# Weak-inversion current from the depletion surface potential

## Statement

An n-channel transistor has a uniformly doped p-type body with acceptor density $N$. All terminal voltages are referred to the body, and $V_{DS}=V_{DB}-V_{SB}\ge 0$. The drain current $I_D$ is positive when it enters the drain. Write $\phi_t=k_BT/q$ for the thermal voltage, $\phi_F=\phi_t\ln(N/n_i)$ for the Fermi potential of the body, $C_{ox}$ for the oxide capacitance per area, $\varepsilon$ for the permittivity of the semiconductor and

$$\gamma=\frac{\sqrt{2q\varepsilon N}}{C_{ox}}$$

for the body coefficient. For a gate voltage $V_{GB}$ above the flat-band voltage $V_{FB}$, define

$$\sqrt{\psi_{sa}}=-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+V_{GB}-V_{FB}},\qquad C_{dep}=\frac{\gamma C_{ox}}{2\sqrt{\psi_{sa}}}.$$

Under the premises below, the weak-inversion current is

$$I_D=\mu\frac{W}{L}\,C_{dep}\,\phi_t^2\,\exp\!\left(\frac{\psi_{sa}-2\phi_F-V_{SB}}{\phi_t}\right)\left[1-\exp\!\left(-\frac{V_{DS}}{\phi_t}\right)\right].$$

## Premises

1. **Long channel.** The potential $\psi(x,y)$ varies so slowly along the channel coordinate $y$ that Poisson's equation is solved in the depth $x$ alone. The surface is at $x=0$, and $\psi=0$ in the neutral body.
2. **Depletion.** The charge density is $-qN$ for $0<x<w$ and zero beyond. Electrons are left out of the electrostatics, a step whose consistency is examined in Step 5.
3. **Boltzmann statistics.** The separation $V$ between the electron quasi-Fermi potential and that of the holes in the body depends on $y$ alone. It equals $V_{SB}$ at the source and $V_{DB}$ at the drain.
4. **Transport.** The state is steady, the mobility $\mu$ is constant, the Einstein relation holds, and the channel has no generation, recombination or leakage.
5. **Order.** The result is taken to leading order in $\phi_t/\psi_{sa}$.

## Proof

### Step 1: depletion charge

Poisson's equation is $\psi''=qN/\varepsilon$, with $\psi(w)=\psi'(w)=0$ at the depletion edge. Two integrations give

$$\psi(x)=\psi_s\left(1-\frac{x}{w}\right)^2,\qquad w=\sqrt{\frac{2\varepsilon\psi_s}{qN}}.$$

The magnitude of the depletion charge per area is therefore

$$Q_{dep}=qNw=\sqrt{2q\varepsilon N\psi_s}=\gamma C_{ox}\sqrt{\psi_s}.$$

Its derivative is the depletion capacitance per area:

$$\frac{dQ_{dep}}{d\psi_s}=\frac{\gamma C_{ox}}{2\sqrt{\psi_s}}=\frac{\varepsilon}{w}.$$

### Step 2: surface potential

The flat-band voltage accounts for the work-function difference and fixed oxide charge. The rest of the gate voltage is shared between semiconductor and oxide:

$$V_{GB}-V_{FB}=\psi_s+\frac{Q_{dep}}{C_{ox}}=\psi_s+\gamma\sqrt{\psi_s}.$$

This is a quadratic equation for $\sqrt{\psi_s}$. The product of its roots is $-(V_{GB}-V_{FB})<0$, so one root is positive. That root gives $\psi_s=\psi_{sa}$ as stated. Since $V$ does not enter, $\psi_{sa}$ is the same at every $y$.

### Step 3: electron charge

Boltzmann statistics give $n=n_i\exp[(\psi-\phi_F-V)/\phi_t]$. With $n_i=N\exp(-\phi_F/\phi_t)$ this becomes

$$n=N\exp\!\left(\frac{\psi-2\phi_F-V}{\phi_t}\right).$$

Let $Q_I$ be the magnitude of the electron charge per area in the depletion region. Set $t=x/w$, $u=\psi_{sa}/\phi_t$ and $\eta=(\psi_{sa}-2\phi_F-V)/\phi_t$. The profile of Step 1 gives

$$Q_I=q\int_0^w n\,dx=qNw\,e^{\eta}\int_0^1e^{-u(2t-t^2)}dt.$$

Step 1 also gives $qNw=2C_{dep}\psi_{sa}=2uC_{dep}\phi_t$. Hence

$$Q_I=C_{dep}\phi_t e^{\eta}K(u),\qquad K(u)=2u\int_0^1e^{-u(2t-t^2)}dt.$$

Substitute $s=2t-t^2$, for which $ds=2(1-t)\,dt=2\sqrt{1-s}\,dt$:

$$K(u)=u\int_0^1\frac{e^{-us}}{\sqrt{1-s}}\,ds.$$

The factor $1/\sqrt{1-s}$ is integrable on the interval and has the expansion $1+s/2+\dots$ at $s=0$. Watson's lemma then gives

$$K(u)=1+\frac{1}{2u}+O(u^{-2}).$$

At leading order $K=1$, and

$$Q_I(V)=C_{dep}\,\phi_t\exp\!\left(\frac{\psi_{sa}-2\phi_F-V}{\phi_t}\right).$$

### Step 4: current

The electron current density along $y$ is the sum of drift and diffusion, with diffusion coefficient $\mu\phi_t$:

$$J_y=-q\mu n\frac{\partial\psi}{\partial y}+q\mu\phi_t\frac{\partial n}{\partial y}.$$

The expression for $n$ gives $\phi_t\,\partial n/\partial y=n(\partial\psi/\partial y-dV/dy)$. The terms in $\partial\psi/\partial y$ cancel:

$$J_y=-q\mu n\frac{dV}{dy}.$$

With $y$ running from source to drain, $I_D$ flows towards negative $y$. Integration over the depth and the width $W$ yields

$$I_D=\mu WQ_I(V)\frac{dV}{dy}.$$

By premise 4, $I_D$ is independent of $y$. Integrating from $y=0$ to $y=L$ gives

$$I_DL=\mu W\int_{V_{SB}}^{V_{DB}}Q_I(V)\,dV.$$

Insert $Q_I$ and use

$$\int_{V_{SB}}^{V_{DB}}e^{-V/\phi_t}dV=\phi_t\left(e^{-V_{SB}/\phi_t}-e^{-V_{DB}/\phi_t}\right).$$

Taking out $e^{-V_{SB}/\phi_t}$ leaves the bracket $1-e^{-V_{DS}/\phi_t}$, which proves the stated formula.

### Step 5: consistency of the surface potential

Restore the electron charge to the gate balance while keeping $Q_{dep}(\psi_s)$ from Step 1:

$$C_{ox}(V_{GB}-V_{FB}-\psi_s)=Q_{dep}(\psi_s)+Q_I.$$

Put $\psi_s=\psi_{sa}-\delta$ and expand to first order in $e^\eta$. This gives $(C_{ox}+C_{dep})\delta=Q_I$, so

$$\frac{\delta}{\phi_t}=\frac{C_{dep}}{C_{ox}+C_{dep}}\,e^{\eta}.$$

The shift is largest at the source, where $V$ is smallest. Omitting electrons from the gate balance is therefore consistent when $\exp[(\psi_{sa}-2\phi_F-V_{SB})/\phi_t]\ll1$.

## Illustration: two stacked off transistors

Two identical model silicon transistors are in series between ground and a supply of 1 V at 300 K. Both gates and the common body are at 0 V. The drain of the lower transistor and the source of the upper one form an intermediate node at voltage $V_x$, from which no other current flows.

The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). Each channel has $W=$ 2000 nm and $L=$ 1000 nm. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Acceptor density $N$ | 10¹⁷ cm$^{-3}$ |
| Intrinsic density $n_i$ | 10¹⁰ cm$^{-3}$ |
| Oxide thickness | 5 nm |
| Relative permittivity of the oxide | 3.9 |
| Flat-band voltage $V_{FB}$ | −0.8 V |
| Mobility $\mu$ | 300 cm$^2$/(V s) |

Since both transistors have the same $V_{GB}$, they share one value of $\psi_{sa}$ and one prefactor

$$I_0=\mu\frac{W}{L}C_{dep}\phi_t^2\exp\!\left(\frac{\psi_{sa}-2\phi_F}{\phi_t}\right).$$

The formula gives for the lower and upper transistor

$$I_1=I_0\left(1-e^{-V_x/\phi_t}\right),\qquad I_2=I_0\left(e^{-V_x/\phi_t}-e^{-V_{DD}/\phi_t}\right).$$

Current continuity at the node, $I_1=I_2$, fixes its voltage and the stack current:

$$V_x=\phi_t\ln\frac{2}{1+e^{-V_{DD}/\phi_t}},\qquad I_{stack}=\frac{I_0}{2}\left(1-e^{-V_{DD}/\phi_t}\right).$$

The stack carries half the current of one such transistor placed alone across the same supply.

The current $I_1$ of the lower transistor is compared with the current $I_2$ of the upper one as the node voltage $V_x$ is varied, with the supply held at 1 V, both gates at 0 V and the temperature at 300 K. A higher node voltage raises $I_1$ and lowers $I_2$. The curves cross at $V_x=$ 17.9 mV, where both currents equal $I_{stack}$.

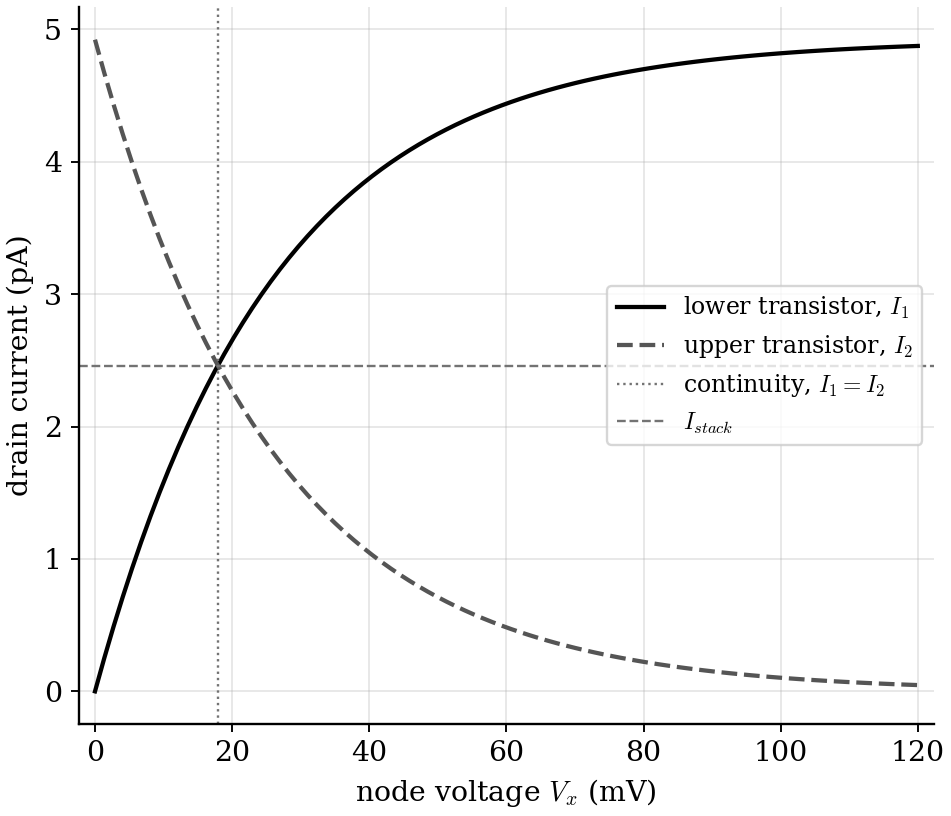

The numerical evaluation runs as follows:

| Quantity | Value |
|---|---|
| $\phi_t$ | 25.9 mV |
| $\phi_F$ | 0.417 V |
| $\gamma$ | 0.264 V$^{1/2}$ |
| $\psi_{sa}$ | 0.596 V |
| $C_{dep}/C_{ox}$ | 0.171 |
| $V_x$ | 17.9 mV |
| Current of one transistor alone | 4.92 × 10⁻¹² A |
| Current of the stack | 2.46 × 10⁻¹² A |

The surface potential lies between $\phi_F+V_x$ and $2\phi_F$, so the source ends of both channels are in weak inversion. At the grounded source, $e^\eta=$ 1.04 × 10⁻⁴, and the shift of Step 5 is $\delta/\phi_t=$ 1.52 × 10⁻⁵. The charge factor of Step 3 is $K=$ 1.023, which the leading-order formula replaces by 1. For this model the intermediate node settles at 17.9 mV, and the stack leaks 2.46 × 10⁻¹² A.